# Two interface sites and the area law for threshold spread

**Student:** The area law says that random interface charge spreads the threshold voltage by

$$\sigma_V=\frac{q}{C}\sqrt{\frac{N}{WL}} .$$

A silicon nanosheet with total gated width $W=$ 120 nm and $L=$ 15 nm holds very few charges. Why should I trust a statistical law there?

**Lecturer:** Because a standard deviation needs no large numbers. First the conventions: $q>0$ is the elementary charge, $C$ is the gate capacitance per unit area, uniform over $WL$, and $N$ is the mean number of charges per unit area, counting both signs. Let us assume $N=$ 10¹¹ cm⁻² and $C=$ 0.03 F/m². The mean number of charges is then

$$\mu=NWL=\text{1.80} .$$

**Student:** And how does a charge become a voltage?

**Lecturer:** By the charge-sheet premise: the total interface charge $Q$ acts as if spread evenly over $WL$. Threshold is defined at fixed channel potential and fixed channel charge. An added $Q$ must then be balanced by $-Q$ on the gate, so

$$\Delta V=-\frac{Q}{CWL}.$$

One charge $+q$ shifts the threshold by −2.97 mV.

**Student:** Give me a model I can count by hand.

**Lecturer:** Take two independent sites. Each carries $+q$ with probability $p/2$, $-q$ with probability $p/2$, and nothing with probability $1-p$. The mean number of charges is $2p$, so we set $p=NWL/2=$ 0.900. Listing the nine joint states and collecting equal totals gives:

| $Q$ | Probability | Value | $\Delta V$ (mV) |
|---|---|---|---|
| $+2q$ | $p^2/4$ | 0.203 | −5.93 |
| $+q$ | $p(1-p)$ | 0.0900 | −2.97 |
| $0$ | $(1-p)^2+p^2/2$ | 0.415 | 0 |
| $-q$ | $p(1-p)$ | 0.0900 | 2.97 |
| $-2q$ | $p^2/4$ | 0.203 | 5.93 |

The mean of $Q$ is zero by symmetry. Its variance is

$$\langle Q^2\rangle=q^2\left[2\cdot4\cdot\frac{p^2}{4}+2p(1-p)\right]=2p\,q^2=q^2NWL .$$

Dividing the square root by $CWL$ gives

$$\sigma_V=\frac{q\sqrt{NWL}}{CWL}=\frac{q}{C}\sqrt{\frac{N}{WL}}=\text{3.98}\ \text{mV}.$$

The $p^2$ terms cancel, so the law holds in this model for every $p$ between 0 and 1.

**Student:** That looks rigged. A site holding $+q$ cannot also hold $-q$, so the charges are not independent.

**Lecturer:** Within a site they are not, and that is what makes the cancellation work. Let $n_+$ and $n_-$ be the occupations of one site by the two signs. Each has variance $\frac p2\left(1-\frac p2\right)$, and since $n_+n_-=0$, their covariance is $-p^2/4$. Therefore

$$\operatorname{Var}(n_+-n_-)=2\cdot\frac p2\left(1-\frac p2\right)+2\cdot\frac{p^2}{4}=p .$$

Each separate variance falls short of $p/2$ by $p^2/4$, and the negative covariance due to exclusion makes up the shortfall.

**Student:** Then allow positive charges alone. Each site is full with probability $p$ or empty.

**Lecturer:** Now the variance of $Q$ about its mean is $2p(1-p)q^2$. With the same $N$, the spread falls to 1.26 mV, below the area law. For $M$ such sites at fixed $\mu$, the occupation is $\mu/M$ and

$$\operatorname{Var}(Q)=q^2\mu\left(1-\frac{\mu}{M}\right)\longrightarrow q^2\mu\qquad(M\to\infty).$$

One-sign charges recover the law when the number of available sites grows without bound.

The plot below shows the threshold spread against $\mu$ for the area law and for one-sign charges on 2, 4 and 8 sites, with $W=$ 120 nm, $L=$ 15 nm and $C=$ 0.03 F/m² held fixed while $N$ varies. With two sites the spread peaks at $\mu=1$ and vanishes at $\mu=2$, where both sites are always full. At any given $\mu>0$, more sites bring the spread closer to the area law.

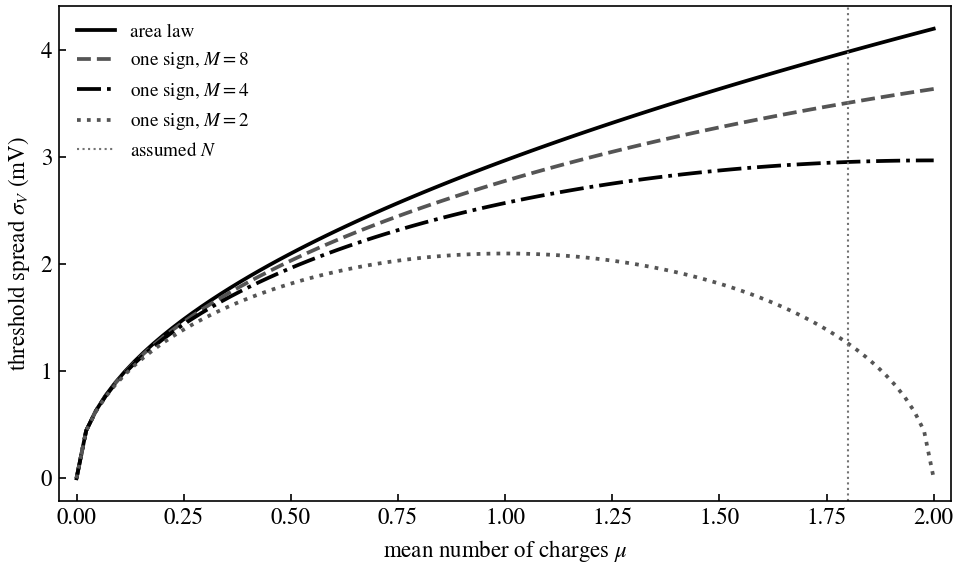

**Student:** So what is the general statement?

**Lecturer:** Let the charges fall independently on the area, so that their number is Poisson distributed with mean $\mu=NWL$. Let each be positive with probability $f$, independently of the others. The positive and negative counts are then independent Poisson variables with means $f\mu$ and $(1-f)\mu$. A Poisson variance equals its mean, hence

$$\operatorname{Var}(Q)=q^2\left[f\mu+(1-f)\mu\right]=q^2NWL$$

for any sign mixture $f$. The charge-sheet relation turns this into the same $\sigma_V$.

**Student:** Then your two sites reproduce the whole distribution?

**Lecturer:** No, they reproduce its mean and variance for $f=1/2$. The Poisson case gives zero net charge with probability

$$P(Q=0)=e^{-\mu}\sum_{n=0}^{\infty}\frac{(\mu/2)^{2n}}{(n!)^2}=e^{-\mu}I_0(\mu)=\text{0.329},$$

where $I_0$ is the modified Bessel function. The two-site value is larger: 0.415.

**Student:** One last objection. Two sites on one area do not show an area law.

**Lecturer:** Then double the width at fixed $L$, $N$ and $C$. The same density of sites gives four sites with the same $p$. Independent variances add, so $\operatorname{Var}(Q)$ doubles to $4p\,q^2$, while the divisor $(CWL)^2$ grows fourfold. The variance of the threshold halves, and its spread falls from 3.98 mV to 2.81 mV, a factor $1/\sqrt2$. For $M$ sites, each with area $a$, we have $WL=Ma$ and $N=p/a$, so

$$\sigma_V=\frac{q\sqrt{Mp}}{CMa}=\frac{q}{C}\sqrt{\frac{N}{WL}} .$$